\section*{Appendix: Corresponding states and plateau transitions in a model graphene sheet}

\subsection*{Problem}

A model graphene sheet in a perpendicular magnetic field has an assumed number $g=4$ of identical, independent electron flavours. Each has an assumed Hall offset of $-0.5\,G_0$, where $G_0=e^2/h=38.74\,\mu\mathrm{S}$. All results below belong to this model. With $\sigma_{yy}=\sigma_{xx}>0$ and $\sigma_{yx}=-\sigma_{xy}$, define $s$ by
\begin{equation}
\Sigma\equiv\frac{\sigma_{xy}+i\sigma_{xx}}{G_0}=g\left(s-\frac12\right)=4s-2 .
\label{eq:sheet}
\end{equation}
Thus $s$ is the complex conductivity of one flavour in units of $G_0$, with the offset removed. The integers $s=n$ give the plateaus $\sigma_{xy}=(4n-2)G_0$, in steps of $4G_0$.

The state depends on the sample size $L$ through a smooth flow $ds/d\ln L=\beta(s)$ in the upper half plane; $\beta$ need not be holomorphic. Adopt three premises.
\begin{enumerate}
\item Law of corresponding states: the flow commutes with level addition $T$ and two-flux attachment $U$,
\begin{equation}
T:\ s\mapsto s+1,\qquad U:\ s\mapsto\frac{s}{1-2s}.
\end{equation}
The map $U$ shifts the complex resistivity $-1/s$ by $2$.
\item Particle--hole symmetry: the flow commutes with $P:\ s\mapsto1-\bar s$, which reverses $\sigma_{xy}$ at fixed $\sigma_{xx}$.
\item The fixed points in the upper half plane consist of one saddle and its images under the group generated by $T$ and $U$. The two outgoing flow lines of this saddle end at the plateaus $s=0$ and $s=1$.
\end{enumerate}
A transition is called direct if its two plateaus are the ends of the outgoing lines of one saddle, its critical point. Its exponent $\nu$ is the inverse of the positive eigenvalue of the flow linearised there.

(a) Identify the group generated by $T$ and $U$.

(b) Derive the condition for a direct transition, its flow line and its critical point. Show that all direct transitions have the same $\nu$.

(c) Decide which of the plateau pairs $\sigma_{xy}/G_0=(-2,2)$, $(2,6)$, $(6,10)$, $(2,10)$, $(-2/3,2/3)$ and $(2,10/3)$ are joined directly, and find their critical conductivities and resistivities.

(d) Suppose that a sample on the flow line of the pair $(2,6)$ has $\sigma_{xy}=162\,\mu\mathrm{S}$ at $L_1=1\,\mu\mathrm{m}$ and $\sigma_{xy}=168\,\mu\mathrm{S}$ at $L_2=4\,\mu\mathrm{m}$. Assume that the linearised flow holds over this range in the coordinate $x=\mathrm{artanh}[(\sigma_{xy}/G_0-4)/2]$. Find $\nu$, and find the conductivities of the corresponding state under the map that takes the plateaus $2$ and $6$ to $2$ and $10/3$, respectively.

\subsection*{Solution}

\paragraph{(a) The group.}
Represent $\gamma(s)=(as+b)/(cs+d)$ by its coefficient matrix, identifying $\gamma$ with $-\gamma$:
\begin{equation}
\gamma=\begin{pmatrix}a&b\\c&d\end{pmatrix},\qquad
T=\begin{pmatrix}1&1\\0&1\end{pmatrix},\qquad
U=\begin{pmatrix}1&0\\-2&1\end{pmatrix}.
\end{equation}
Both generators lie in $\Gamma_0(2)$, the group of integer matrices with $ad-bc=1$ and even $c$. In any such matrix $a$ and $d$ are odd.

Conversely, take an element with $c\neq0$. Left multiplication by $T^k$ replaces $a$ by $a+kc$, and a suitable integer $k$ gives $|a|\le|c|/2$. Left multiplication by $U^m$ then replaces $c$ by $c-2ma$, and a suitable $m$ gives $|c|\le|a|$. Each round at least halves $|c|$, so the procedure ends at $c=0$, where the matrix is a power of $T$ up to sign. Hence $T$ and $U$ generate $\Gamma_0(2)$. On the whole sheet, Eq.~\eqref{eq:sheet} turns $T$ into $\Sigma\mapsto\Sigma+4$ and $TU$ into $\Sigma\mapsto-4/\Sigma$.

\paragraph{(b) Selection rule and critical points.}
The first premise means that, for every $\gamma$ in $\Gamma_0(2)$,
\begin{equation}
\beta(\gamma(s))=\gamma'(s)\,\beta(s),\qquad \gamma'(s)=\frac{1}{(cs+d)^2}.
\label{eq:covariance}
\end{equation}
The element $V=TU$, or $V(s)=(1-s)/(1-2s)$, exchanges $0$ and $1$ and fixes $s_0=(1+i)/2$, where $V'(s_0)=-1$. Equation~\eqref{eq:covariance} gives $\beta(s_0)=-\beta(s_0)$. So $s_0$ is a fixed point, and by the third premise it is a saddle.

Since trajectories are unique, a flow that commutes with a reflection preserves the set of points fixed by that reflection. The map $P$ fixes the line $\mathrm{Re}\,s=1/2$. The map $VP:\ s\mapsto\bar s/(2\bar s-1)$ fixes the points with $2|s|^2=s+\bar s$, which form the semicircle
\begin{equation}
s=\frac{it}{1+it},\qquad t=\exp x,\qquad -\infty<x<\infty .
\label{eq:basic}
\end{equation}
These two invariant curves cross at $s_0$, where $x=0$, so one carries the incoming and the other the outgoing lines. The outgoing lines end at images of $0$ and $1$, namely fractions $b/d$ and $(a+b)/(c+d)$ with odd denominators. The vertical line ends at $1/2$ and at infinity, which are not such fractions. The outgoing lines therefore form the semicircle.

Every direct transition is then an image of Eq.~\eqref{eq:basic} under some $\gamma$. Writing its ends as $\gamma(0)=p_1/q_1$ and $\gamma(1)=p_2/q_2$ gives
\begin{equation}
\gamma=\begin{pmatrix}p_2-p_1&p_1\\q_2-q_1&q_1\end{pmatrix},\qquad
\det\gamma=p_2q_1-p_1q_2 .
\label{eq:gamma}
\end{equation}
Membership of $\Gamma_0(2)$ requires odd $q_1$, $q_2$ and unit determinant. Making both denominators positive can reverse the sign of $p_2q_1-p_1q_2$, so the selection rule is
\begin{equation}
\Delta\equiv|p_1q_2-p_2q_1|=1,\qquad q_1,\ q_2\ \text{odd}.
\label{eq:rule}
\end{equation}
The rule is also sufficient: with positive denominators and the order $p_1/q_1<p_2/q_2$, used from here on, it places the matrix~\eqref{eq:gamma} in $\Gamma_0(2)$.

Applying this matrix to Eq.~\eqref{eq:basic} gives the flow line
\begin{equation}
s=\frac{p_1+itp_2}{q_1+itq_2}=\frac{p_1q_1+t^2p_2q_2+it}{q_1^2+t^2q_2^2}.
\label{eq:line}
\end{equation}
Subtracting the midpoint of the two plateaus yields
\begin{equation}
s-\frac12\left(\frac{p_1}{q_1}+\frac{p_2}{q_2}\right)=\frac{1}{2q_1q_2}\,\frac{itq_2-q_1}{itq_2+q_1}.
\end{equation}
The last factor has unit modulus, so the line is a semicircle of radius $1/(2q_1q_2)$. The critical point is the image of $s_0$, at $t=1$:
\begin{equation}
s^*=\frac{p_1q_1+p_2q_2+i}{q_1^2+q_2^2}.
\label{eq:critical}
\end{equation}

A small displacement $\delta s$ from $s_0$ maps to the displacement $\gamma'(s_0)\,\delta s$ from $s^*$. By Eq.~\eqref{eq:covariance}, the linearised flows at the two points are similar real $2\times2$ matrices. They have the same eigenvalues, so all direct transitions share one $\nu$. Because $\gamma$ maps trajectories to trajectories, $x$ also obeys the same flow equation on every semicircle.

\paragraph{(c) The six pairs.}
A plateau has the label $p/q=(\Sigma+2)/4$. Equations~\eqref{eq:rule} and~\eqref{eq:critical} give
\begin{center}
\begin{tabular}{cccc}
\hline
Pair $\sigma_{xy}/G_0$ & $(p_1/q_1,\ p_2/q_2)$ & $\Delta$ & $s^*$\\
\hline
$(-2,2)$ & $(0,1)$ & $1$ & $(1+i)/2$\\
$(2,6)$ & $(1,2)$ & $1$ & $(3+i)/2$\\
$(6,10)$ & $(2,3)$ & $1$ & $(5+i)/2$\\
$(2,10)$ & $(1,3)$ & $2$ & not direct\\
$(-2/3,2/3)$ & $(1/3,2/3)$ & $3$ & not direct\\
$(2,10/3)$ & $(1,4/3)$ & $1$ & $(13+i)/10$\\
\hline
\end{tabular}
\end{center}
No direct transition passes over an integer $n$. The inequality $p_1/q_1<n<p_2/q_2$ would make the separation at least $1/q_1+1/q_2$, whereas Eq.~\eqref{eq:rule} makes it $1/(q_1q_2)$. Any chain of direct transitions from $2G_0$ to $10G_0$ therefore visits $6G_0$.

For the step from $s=n$ to $s=n+1$, Eqs.~\eqref{eq:sheet} and~\eqref{eq:line} reduce to
\begin{equation}
\Sigma=4n+2\tanh x+\frac{2i}{\cosh x}.
\label{eq:integer}
\end{equation}
Each step of $4G_0$ thus follows a semicircle of radius $2G_0$, with $\sigma_{xy}^*=4nG_0$ and $\sigma_{xx}^*=2G_0$. Inverting the conductivity tensor of the whole sheet gives
\begin{equation}
\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2},\qquad
\rho_{yx}=\frac{\sigma_{xy}}{\sigma_{xx}^2+\sigma_{xy}^2},
\end{equation}
and the critical values are
\begin{center}
\begin{tabular}{ccccc}
\hline
Pair & $\sigma_{xy}^*$ ($\mu$S) & $\sigma_{xx}^*$ ($\mu$S) & $\rho_{xx}^*$ (k$\Omega$) & $\rho_{yx}^*$ (k$\Omega$)\\
\hline
$(-2,2)$ & 0 & 77.5 & 12.9 & 0\\
$(2,6)$ & 155.0 & 77.5 & 2.58 & 5.16\\
$(6,10)$ & 309.9 & 77.5 & 0.759 & 3.04\\
$(2,10/3)$ & 124.0 & 15.5 & 0.993 & 7.94\\
\hline
\end{tabular}
\end{center}

\paragraph{(d) Exponent and corresponding state.}
Equation~\eqref{eq:integer} with $n=1$ shows that the coordinate $x$ of the problem is that of Eq.~\eqref{eq:basic}. The two readings are $\sigma_{xy}/G_0=4.182$ and $4.337$, so $x_1=0.0911$ and $x_2=0.170$. Integrating $dx/d\ln L=x/\nu$ gives $x_2/x_1=(L_2/L_1)^{1/\nu}$, and hence
\begin{equation}
\nu=\frac{\ln(L_2/L_1)}{\ln(x_2/x_1)}=2.22.
\end{equation}

The required map is $TU^{-1}T^{-1}$, which takes $s=1$ to $1$ and $s=2$ to $4/3$. It preserves $x$, because $T^{-1}$ returns the line to Eq.~\eqref{eq:basic} and $TU^{-1}$ is the matrix~\eqref{eq:gamma} for $p_1=q_1=1$, $p_2=4$, $q_2=3$. With these integers, Eqs.~\eqref{eq:sheet} and~\eqref{eq:line} give
\begin{equation}
\sigma_{xy}=\frac{2+30t^2}{1+9t^2}\,G_0,\qquad
\sigma_{xx}=\frac{4t}{1+9t^2}\,G_0 .
\end{equation}
At $L_1$, where $t=\exp x_1$, the corresponding state has $\sigma_{xy}=124.8\,\mu\mathrm{S}$ and $\sigma_{xx}=14.4\,\mu\mathrm{S}$. At $L_2$, where $t=\exp x_2$, it has $\sigma_{xy}=125.3\,\mu\mathrm{S}$ and $\sigma_{xx}=13.5\,\mu\mathrm{S}$. It moves away from its critical point towards the plateau $10G_0/3=129.1\,\mu\mathrm{S}$, with the same exponent $\nu=2.22$ as the integer steps.

The Hall conductivities of the pairs $(2,6)$ and $(2,10/3)$ rise from the common plateau $2G_0$ to $6G_0$ and $10G_0/3$ when plotted against the flow coordinate $x$, while $\sigma_{xx}$ passes through a maximum and vanishes on the plateaus. Corresponding states share the same $x$, and increasing $L$ carries them away from the critical points at $x=0$. For the integer step $\sigma_{xx}$ peaks at the critical point, whereas for the pair $(2,10/3)$ it peaks at negative $x$ and has already fallen to $0.40\,G_0$ at $x=0$.

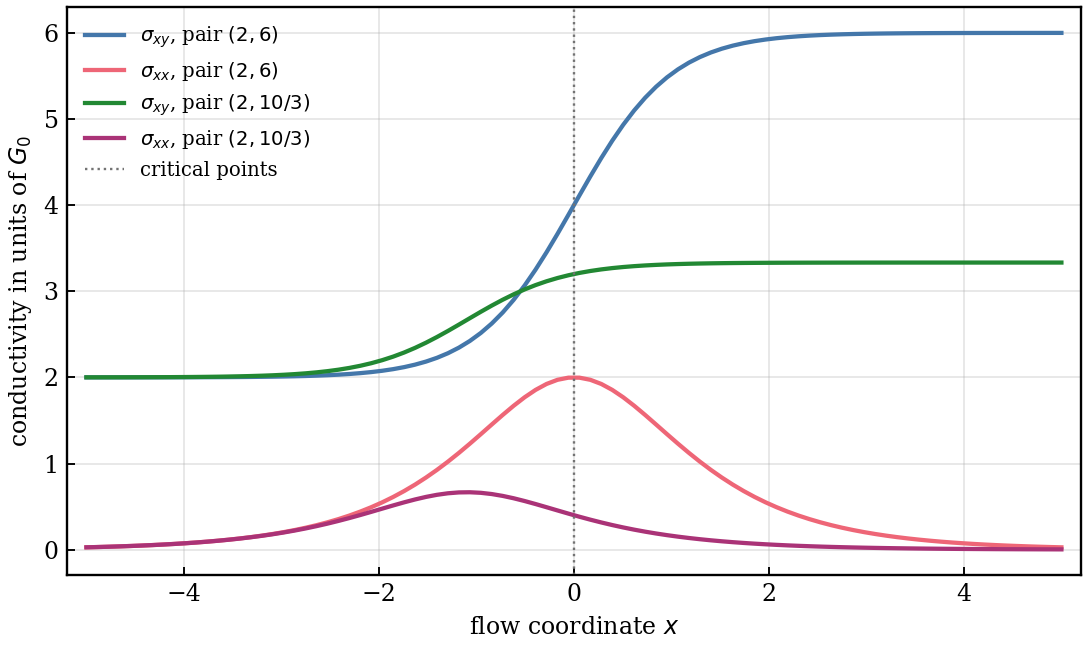

